# A spin coupling that diverges: two sites, two electrons, one pole

**Goal.** Follow a nuclear spin–spin coupling as the fraction $c$ of exchange is varied, and watch it diverge where the closed-shell solution becomes unstable. The model is a pair of neighbouring dangling bonds on a silicon surface, with one magnetic nucleus at each site.

## 1. The general statement

Let $\kappa$ collect the real orbital rotations and let $x_A$ be perturbation strengths. Define $b^A$ and the symmetric Hessian $H$ by the second-order expansion about a closed-shell stationary point:

$$E_2=\tfrac12\sum_{AB}E^{AB}_{\rm frozen}x_Ax_B+4\sum_A x_A\,b^A\!\cdot\kappa+2\,\kappa^{T}H\kappa .$$

The factors 4 and 2 fix the normalization of $b^A$ and $H$.

**Pause.** Which $\kappa$ makes $E_2$ stationary?

For nonsingular $H$ it is $\kappa=-H^{-1}\sum_A x_Ab^A$. Insert this and use $Hv_n=\lambda_nv_n$ with orthonormal $v_n$:

$$E^{AB}=E^{AB}_{\rm frozen}-4\sum_n\frac{(b^A\!\cdot v_n)(b^B\!\cdot v_n)}{\lambda_n}.$$

Let one $\lambda_n$ pass through zero while the other terms stay finite.

- **Diagonal property, $A=B$:** if $b^A\!\cdot v_n\neq0$, it tends to $-\infty$ for $\lambda_n\to0^+$ and to $+\infty$ for $\lambda_n\to0^-$.
- **Mixed property, such as a coupling between two nuclei:** the sign also depends on the product of the two projections. If they have opposite signs, both limits are reversed.

## 2. The model

Each site has one orbital, and the two orbitals are orthonormal. The hopping element is $-t$ and the on-site repulsion is $U$. With $n_i=n_{i\uparrow}+n_{i\downarrow}$, the energy is

$$E=E_{\rm hop}+\frac U2\sum_i n_i^2-\frac{cU}{2}\sum_{i\sigma}n_{i\sigma}^2 .$$

Thus $c=1$ is Hartree–Fock, and no density functional replaces the exchange removed at $c<1$.

Start from $g=(\chi_1+\chi_2)/\sqrt2$, doubly occupied, and the empty $u=(\chi_1-\chi_2)/\sqrt2$. Rotate the occupied orbital of each spin to $\cos\theta_\sigma\,g+\sin\theta_\sigma\,u$. The site occupations become $n_{1\sigma},n_{2\sigma}=(1\pm\sin2\theta_\sigma)/2$. With

$$S=\tfrac12(\sin2\theta_\uparrow+\sin2\theta_\downarrow),\qquad M=\tfrac12(\sin2\theta_\uparrow-\sin2\theta_\downarrow),$$

the energy is

$$E=-t(\cos2\theta_\uparrow+\cos2\theta_\downarrow)+U\left(1-\frac c2\right)(1+S^2)-\frac{cU}{2}M^2 .$$

**Predict.** Which rotation can become unstable: equal angles for both spins, or opposite angles?

Write $\theta_{\uparrow,\downarrow}=\kappa_S\pm\kappa_T$ and expand. The quadratic part is $2\lambda_S\kappa_S^2+2\lambda_T\kappa_T^2$, with

$$\lambda_S=2t+(2-c)U,\qquad \lambda_T=2t-cU .$$

For $t,U>0$ and $0\le c\le1$, $\lambda_S$ is positive. The opposite rotation, which builds up opposite spins on the two sites, loses its stability at

$$c^*=\frac{2t}{U}.$$

## 3. Switch on the nuclei

Let $m_i=n_{i\uparrow}-n_{i\downarrow}$. Treat the $z$ components of the nuclear spins, in units of $\hbar$, as real parameters $x_1,x_2$. A contact interaction of strength $A$ adds

$$\frac A2(x_1m_1+x_2m_2).$$

It is linear in $x_i$, so the frozen second derivative is zero. The coupling is defined as $J=\partial^2E/\partial x_1\partial x_2$.

**Predict the sign of $J$ before the pole.** Begin with the projections of the two perturbations.

The matrix elements are $\langle g|n_1|u\rangle=\tfrac12$ and $\langle g|n_2|u\rangle=-\tfrac12$. Hence $b^1=A/4$ and $b^2=-A/4$ along $\kappa_T$. The general formula gives

$$J=-4\,\frac{(A/4)(-A/4)}{\lambda_T}=\frac{A^2}{4(2t-cU)} .$$

The coupling therefore rises to $+\infty$ as $\lambda_T\to0^+$ and returns from $-\infty$ for $\lambda_T<0$. The diagonal derivative $\partial^2E/\partial x_1^2=-A^2/(4\lambda_T)$ does the opposite.

## 4. Check it without the Hessian

Since $m_1=-m_2=M$, the perturbation is $zM$ with $z=A(x_1-x_2)/2$. Exchanging the sites and flipping the spins together preserves $M$ and reverses $\kappa_S$. The energy is thus even in $\kappa_S$, and $\kappa_S=0$ remains stationary. Along it $M=\sin2\kappa_T$, and on the branch with $\cos2\kappa_T>0$ the stationary condition is

$$z=cUM-\frac{2tM}{\sqrt{1-M^2}} .$$

**Pause.** How does this give the second derivative of the energy?

At a stationary point, $dE/dz=M$. Therefore

$$\left.\frac{d^2E}{dz^2}\right|_0=\left(\left.\frac{dz}{dM}\right|_0\right)^{-1}=\frac{1}{cU-2t}=-\frac1{\lambda_T}.$$

The chain rule supplies the factor $-A^2/4$ for the mixed derivative, so $J=A^2/(4\lambda_T)$ again. The closed solution and the spectral formula agree.

## 5. Put in numbers

Take the assumed parameters $t=$ 0.6 eV, $U=$ 1.6 eV and $A/h=$ 200 MHz. The pole lies at $c^*=$ 0.750.

| $c$ | $\lambda_T$ / eV | $J/h$ / Hz |
|---:|---:|---:|
| 0 | 1.20 | 34.5 |
| 0.25 | 0.80 | 51.7 |
| 0.5 | 0.40 | 103 |
| 0.7 | 0.08 | 517 |
| 0.8 | -0.08 | −517 |
| 1 | -0.40 | −103 |

The sign changes between the fourth and fifth rows. Beyond the pole, $E$ has negative curvature $4\lambda_T$ along $\kappa_T$: the closed-shell point is still stationary but is no longer a minimum. The negative couplings belong to this continued solution.

The energy relative to the closed-shell point, $E(\kappa_T)-E(0)$, is plotted against the opposite-spin rotation $\kappa_T$ for three exchange fractions, with $\kappa_S=0$, $x_1=x_2=0$, $t=$ 0.6 eV and $U=$ 1.6 eV. The minimum at $\kappa_T=0$ for $c=$ 0.5 becomes flatter at $c^*$, and for $c=$ 1 it has turned into a maximum between two lower minima.

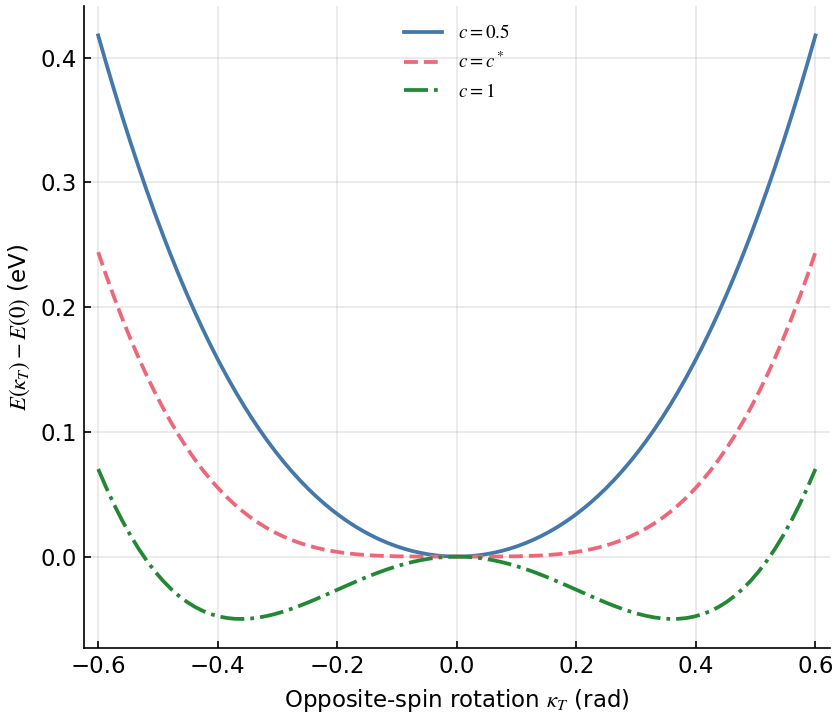

## 6. How wide is the damage?

Choose a threshold $J_0>0$. The condition $|J|>J_0$ holds, away from the pole itself, for

$$|c-c^*|<w,\qquad w=\frac{A^2}{4UJ_0}.$$

For $J_0/h=$ 200 Hz, the interval runs from $c=$ 0.621 to $c=$ 0.879.

**Predict.** What happens to $w$ if $A$ doubles at fixed $J_0$?

It grows fourfold, because both projections double. In the general formula, the pole term exceeds a nonzero background $R$ in magnitude when

$$0<|\lambda_n|<\frac{4|(b^A\!\cdot v_n)(b^B\!\cdot v_n)|}{|R|}.$$

For a diagonal property the numerator is $4(b^A\!\cdot v_n)^2$.

## 7. Which perturbations miss the pole?

Test two more perturbations at $c^*$.

1. **A uniform spin field, $B(m_1+m_2)$.** Site exchange leaves it unchanged but reverses $\kappa_T$. Its projection on the unstable rotation must equal its own negative, so it is zero.
2. **A site-energy difference, $yS$.** Spin flip leaves it unchanged but reverses $\kappa_T$, so this projection is zero too. It drives $\kappa_S$ with $b=\tfrac12$, giving $E^{yy}=-1/\lambda_S$. At the pole this is $-1/(2U)=$ −0.312 eV$^{-1}$, which is finite.

The first perturbation has the wrong spatial symmetry and the second the wrong spin symmetry. The nuclear contact terms have a component with both symmetries of the unstable rotation.

## 8. One last question

**What is the response exactly at $c=c^*$, where the formula divides by zero?**

Set $cU=2t$ in the stationary condition and expand for small $M$:

$$z=-tM^3+O(M^5),\qquad M\simeq-\left(\frac zt\right)^{1/3}.$$

The induced spin follows a cube root, whose slope at $z=0$ is infinite. The pole thus marks the point where the energy has no finite second derivative with respect to $z$.